# Why do two diffusion constants and two flip times give one spin diffusion length?

**Question.** The spin accumulation $\mu_s=\mu_\uparrow-\mu_\downarrow$ in a ferromagnetic metal is said to obey

$$\frac{d^2\mu_s}{dx^2}=\frac{\mu_s}{L^2},\qquad \frac1{L^2}=\frac1{D_\uparrow t_{\uparrow\downarrow}}+\frac1{D_\downarrow t_{\downarrow\uparrow}},\qquad \frac{N_\uparrow}{t_{\uparrow\downarrow}}=\frac{N_\downarrow}{t_{\downarrow\uparrow}}.$$

Why do the inverse products add? Where does the condition on the two flip times come from, and may I use a single flip time instead? How would I get a length for a $\mathrm{Ni_{80}Fe_{20}}$ film at 4 K?

---

**Answer.** The inverse products add because a flip changes both spin populations, and $\mu_s$ is the difference of their potentials. The six problems below derive this and end with the film.

**Conventions and premises**

- The magnetisation is uniform and collinear, and all quantities vary along $x$ alone. The index $i$ stands for $\uparrow$ or $\downarrow$.
- The electron charge is $-e$ with $e>0$. The electrochemical potentials $\mu_i$ are energies measured from their common equilibrium value, and $\phi$ is the change of the electrostatic potential from equilibrium.
- $N_i$ is the density of states of one spin channel per energy and volume. It is taken as independent of energy, and energy integrals run from $-\infty$ to $\infty$.
- $D_i$ is the diffusion constant of channel $i$. The time $t_{\uparrow\downarrow}$ belongs to flips from up to down, and $t_{\downarrow\uparrow}$ to flips from down to up.

## Problem 1: the net flip rate

Impurities flip spins elastically. An electron in a given up state goes to empty down states of the same energy at the rate $WN_\downarrow$, and one in a given down state goes to empty up states at the rate $WN_\uparrow$. The constant $W$ is the same for all pairs of states. Find the net number of up-to-down flips per volume and time when the two channels have different electrochemical potentials.

**Solution.** The same $W$ serves both directions because the golden rule contains the squared modulus of a matrix element, and a Hermitian perturbation gives this the same value for a transition and its reverse.

Let $f_i(E)$ be the occupation at energy $E$, averaged over directions of motion. With the Pauli factors for the final states, the net rate per energy is

$$WN_\uparrow N_\downarrow\left[f_\uparrow(1-f_\downarrow)-f_\downarrow(1-f_\uparrow)\right]=WN_\uparrow N_\downarrow\,(f_\uparrow-f_\downarrow).$$

The products $f_\uparrow f_\downarrow$ cancel. What remains is a loss $N_\uparrow f_\uparrow$ times $WN_\downarrow$ and a gain $N_\downarrow f_\downarrow$ times $WN_\uparrow$. The flip times are therefore

$$\frac1{t_{\uparrow\downarrow}}=WN_\downarrow,\qquad \frac1{t_{\downarrow\uparrow}}=WN_\uparrow .$$

Multiply the first by $N_\uparrow$ and the second by $N_\downarrow$:

$$\boxed{\frac{N_\uparrow}{t_{\uparrow\downarrow}}=\frac{N_\downarrow}{t_{\downarrow\uparrow}}=WN_\uparrow N_\downarrow\equiv\Gamma}$$

This is the detailed-balance condition. It makes the flip time longer for electrons that leave the channel with the larger density of states, because they flip into the channel with the smaller one.

For the integral over energy, let each channel have a Fermi distribution at the common temperature, $f_i(E)=f_0(E-\mu_i)$, with $E$ measured from the equilibrium Fermi level. Then

$$\int_{-\infty}^{\infty}(f_\uparrow-f_\downarrow)\,dE=\int_{\mu_\downarrow}^{\mu_\uparrow}d\mu\int_{-\infty}^{\infty}\left[-f_0'(E-\mu)\right]dE=\mu_\uparrow-\mu_\downarrow ,$$

since the inner integral is $f_0(-\infty)-f_0(\infty)=1$. The net flip rate per volume is

$$G=\Gamma\,(\mu_\uparrow-\mu_\downarrow)=\Gamma\mu_s .$$

The temperature has dropped out of the relation between $G$ and $\mu_s$, whatever the ratio of $\mu_s$ to $k_BT$.

## Problem 2: one equation for each channel

Transport within a channel consists of diffusion and drift, both governed by local gradients. Find the particle flux in terms of $\mu_i$, and write the steady-state balance of each channel.

**Solution.** The electrostatic energy of an electron changes by $-e\phi$, so the kinetic part of the electrochemical potential changes by $\mu_i+e\phi$. The excess density is

$$n_i=N_i(\mu_i+e\phi).$$

Diffusion contributes the particle flux $-D_i\,dn_i/dx$. The field is $-d\phi/dx$, so Ohm's law gives the charge current $-\sigma_i\,d\phi/dx$, and division by $-e$ gives the particle flux $(\sigma_i/e)\,d\phi/dx$. Together,

$$J_i=-N_iD_i\frac{d\mu_i}{dx}-eN_iD_i\frac{d\phi}{dx}+\frac{\sigma_i}{e}\frac{d\phi}{dx}.$$

In equilibrium $\mu_i$ is uniform and $J_i$ vanishes for any $\phi(x)$. The last two terms must therefore cancel, which is the Einstein relation:

$$\sigma_i=e^2N_iD_i,\qquad J_i=-N_iD_i\frac{d\mu_i}{dx}.$$

In the steady state, the divergence of a flux equals the net creation rate in that channel. A net up-to-down flip removes an up electron and creates a down electron:

$$\frac{dJ_\uparrow}{dx}=-\Gamma\mu_s,\qquad \frac{dJ_\downarrow}{dx}=+\Gamma\mu_s .$$

Insert the fluxes, and write $\Gamma$ as $N_\uparrow/t_{\uparrow\downarrow}$ in the first equation and as $N_\downarrow/t_{\downarrow\uparrow}$ in the second. The densities of states cancel:

$$\frac{d^2\mu_\uparrow}{dx^2}=\frac{\mu_s}{D_\uparrow t_{\uparrow\downarrow}},\qquad \frac{d^2\mu_\downarrow}{dx^2}=-\frac{\mu_s}{D_\downarrow t_{\downarrow\uparrow}} .$$

The electrostatic potential no longer appears, so this step needs no separate solution of Poisson's equation.

## Problem 3: the spin diffusion length

Combine the two channel equations into one for $\mu_s$.

**Solution.** Subtract the second equation from the first. The opposite signs on the right turn the difference into a sum:

$$\boxed{\frac{d^2\mu_s}{dx^2}=\frac{\mu_s}{L^2},\qquad \frac1{L^2}=\frac1{D_\uparrow t_{\uparrow\downarrow}}+\frac1{D_\downarrow t_{\downarrow\uparrow}}}$$

The general solution is a combination of $e^{-x/L}$ and $e^{x/L}$. In a half-space $x>0$, a bounded accumulation has the form $\mu_s(0)\,e^{-x/L}$.

The sum of the two flux balances gives $d(J_\uparrow+J_\downarrow)/dx=0$: flips leave the charge current unchanged.

For a check, let the channels be equal, with $N_\uparrow=N_\downarrow$ and $D_\uparrow=D_\downarrow=D$. Detailed balance then makes both flip times equal to one time $t$, and $L^2=Dt/2$. The factor $1/2$ arises because each flip lowers the up population by one and raises the down population by one.

## Problem 4: which channel sets the length?

Express $L$ through the channel conductivities. Then write it as $L^2=\tilde D\tau_s$, where $\tau_s$ is the time in which a spatially uniform spin accumulation decays.

**Solution.** With $D_\uparrow t_{\uparrow\downarrow}=N_\uparrow D_\uparrow/\Gamma=\sigma_\uparrow/(e^2\Gamma)$, and the same for the down channel,

$$\frac1{L^2}=e^2\Gamma\left(\frac1{\sigma_\uparrow}+\frac1{\sigma_\downarrow}\right),\qquad L^2=\frac{\sigma_\uparrow\sigma_\downarrow}{e^2\Gamma(\sigma_\uparrow+\sigma_\downarrow)} .$$

The two terms in $1/L^2$ are in the ratio of the channel resistivities. The less conductive channel therefore contributes the larger term.

For the uniform decay there are no flux gradients, so $dn_\uparrow/dt=-\Gamma\mu_s$ and $dn_\downarrow/dt=\Gamma\mu_s$. Because $\phi$ cancels in the difference, $\mu_s=n_\uparrow/N_\uparrow-n_\downarrow/N_\downarrow$, and

$$\frac{d\mu_s}{dt}=-\Gamma\left(\frac1{N_\uparrow}+\frac1{N_\downarrow}\right)\mu_s=-\frac{\mu_s}{\tau_s},\qquad \frac1{\tau_s}=\frac1{t_{\uparrow\downarrow}}+\frac1{t_{\downarrow\uparrow}} .$$

Division of $L^2$ by $\tau_s$ eliminates $\Gamma$:

$$\tilde D=\frac{L^2}{\tau_s}=\frac{(N_\uparrow+N_\downarrow)D_\uparrow D_\downarrow}{N_\uparrow D_\uparrow+N_\downarrow D_\downarrow} .$$

In this average, each diffusion constant is weighted with the density of states of the *other* channel times a factor that makes the inverses add:

$$\frac1{\tilde D}=\frac{1}{N_\uparrow+N_\downarrow}\left(\frac{N_\downarrow}{D_\uparrow}+\frac{N_\uparrow}{D_\downarrow}\right).$$

## Problem 5: a film of finite thickness

A film occupies $0<x<d$. A contact holds the accumulation at $\mu_s(0)=\mu_0$ and passes no net charge current. The back face is an insulator that neither transmits electrons nor flips spins. Find $\mu_s(x)$ and the spin flux that the film absorbs.

**Solution.** Both fluxes vanish at $x=d$, so both potentials have zero slope there and $d\mu_s/dx=0$. The solution of the diffusion equation with these two conditions is

$$\mu_s(x)=\mu_0\,\frac{\cosh[(d-x)/L]}{\cosh(d/L)} .$$

Zero charge current means $J_\downarrow=-J_\uparrow$, hence $\sigma_\uparrow\,d\mu_\uparrow/dx+\sigma_\downarrow\,d\mu_\downarrow/dx=0$. Together with $d\mu_s/dx=d\mu_\uparrow/dx-d\mu_\downarrow/dx$ this gives

$$\frac{d\mu_\uparrow}{dx}=\frac{\sigma_\downarrow}{\sigma_\uparrow+\sigma_\downarrow}\frac{d\mu_s}{dx},\qquad J_\uparrow=-\frac{\sigma_\uparrow\sigma_\downarrow}{e^2(\sigma_\uparrow+\sigma_\downarrow)}\frac{d\mu_s}{dx}=-\Gamma L^2\frac{d\mu_s}{dx} .$$

At the contact,

$$J_\uparrow(0)=\Gamma L\mu_0\tanh(d/L).$$

The flips inside the film account for the same number, because

$$\Gamma\int_0^d\mu_s\,dx=\Gamma L\mu_0\tanh(d/L).$$

For $d\to\infty$ the hyperbolic tangent tends to 1. A film of thickness $d$ thus absorbs the fraction $\tanh(d/L)$ of the flux that a half-space would absorb at the same $\mu_0$.

## Problem 6: a model of a $\mathrm{Ni_{80}Fe_{20}}$ film at 4 K

Find the spin diffusion length for a two-channel model of the film. Then treat a thickness of 5 nm with the boundary conditions of Problem 5.

**Solution.** All material parameters here are assumed, so the results belong to the model and are not measured properties of the alloy. The up channel is the more conductive one.

| Assumed parameter | Up | Down |
|---|---|---|
| $N_i$ in states/(eV nm³) | 50 | 100 |
| $D_i$ in cm²/s | 6 | 1 |

The assumed up-to-down flip time is $t_{\uparrow\downarrow}=$ 0.2 ps. These values are assigned to the model at 4 K, where $k_BT$ is 0.345 meV. By Problem 1, the thermal width of the Fermi distributions brings no further factor into $L$.

**Step 1: the second flip time.** It is fixed by detailed balance:

$$t_{\downarrow\uparrow}=t_{\uparrow\downarrow}\frac{N_\downarrow}{N_\uparrow},$$

which gives 0.400 ps.

**Step 2: the conductivities.** The Einstein relation gives $\sigma_\uparrow=$ 4.81 × 10⁶ A/(V m) and $\sigma_\downarrow=$ 1.60 × 10⁶ A/(V m).

**Step 3: the length.** The two terms are

- $1/(D_\uparrow t_{\uparrow\downarrow})=$ 0.00833 nm⁻²,
- $1/(D_\downarrow t_{\downarrow\uparrow})=$ 0.0250 nm⁻².

The down channel, which conducts less, gives the larger term, as Problem 4 requires. The inverse square root of the sum is

**$L=$ 5.48 nm.**

**Step 4: a second route.** Problem 4 gives $\tau_s=$ 0.133 ps and $\tilde D=$ 2.25 cm²/s. The square root of their product is again 5.48 nm.

**Step 5: the film.** At a thickness of 5 nm, the accumulation at the back face is 0.691 of its value at the contact. The film absorbs the fraction 0.723 of the spin flux that a half-space of the same model metal would absorb.

The two channel potentials approach a common value from opposite sides, with different amplitudes but the same decay length $L$. The curves show $\mu_\uparrow$, $\mu_\downarrow$ and their difference $\mu_s$ in such a half-space without net charge current, for the parameters of the table and $t_{\uparrow\downarrow}=$ 0.2 ps. The potentials are measured from their common value deep in the metal and divided by $\mu_s(0)$, and the vertical line marks $L=$ 5.48 nm.

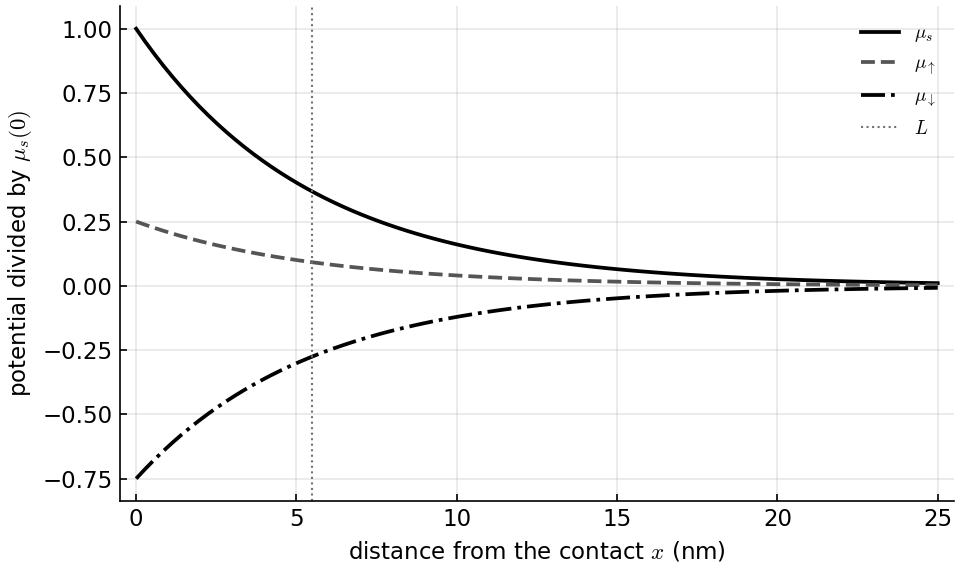

**Can one flip time serve for both directions?** In this model it cannot, because $N_\uparrow\ne N_\downarrow$. Inserting $t_{\uparrow\downarrow}$ in both terms would give 4.14 nm instead of 5.48 nm. It would also violate detailed balance: at $\mu_\uparrow=\mu_\downarrow$ the flips in the two directions would no longer cancel.

**Is the local flux law consistent with the result?** For isotropic scattering in three dimensions, $D_i=v\ell_i/3$ with speed $v$ and mean free path $\ell_i$. An assumed speed of 1000 km/s in both channels gives $\ell_\uparrow=$ 1.80 nm and $\ell_\downarrow=$ 0.300 nm. Both are less than half of $L$. The local flux law remains a premise of the calculated length.

**How does the assumed flip time enter?** With $N_i$ and $D_i$ fixed, detailed balance scales both flip times together, so $L\propto\sqrt{t_{\uparrow\downarrow}}$. A flip time four times as long doubles the spin diffusion length.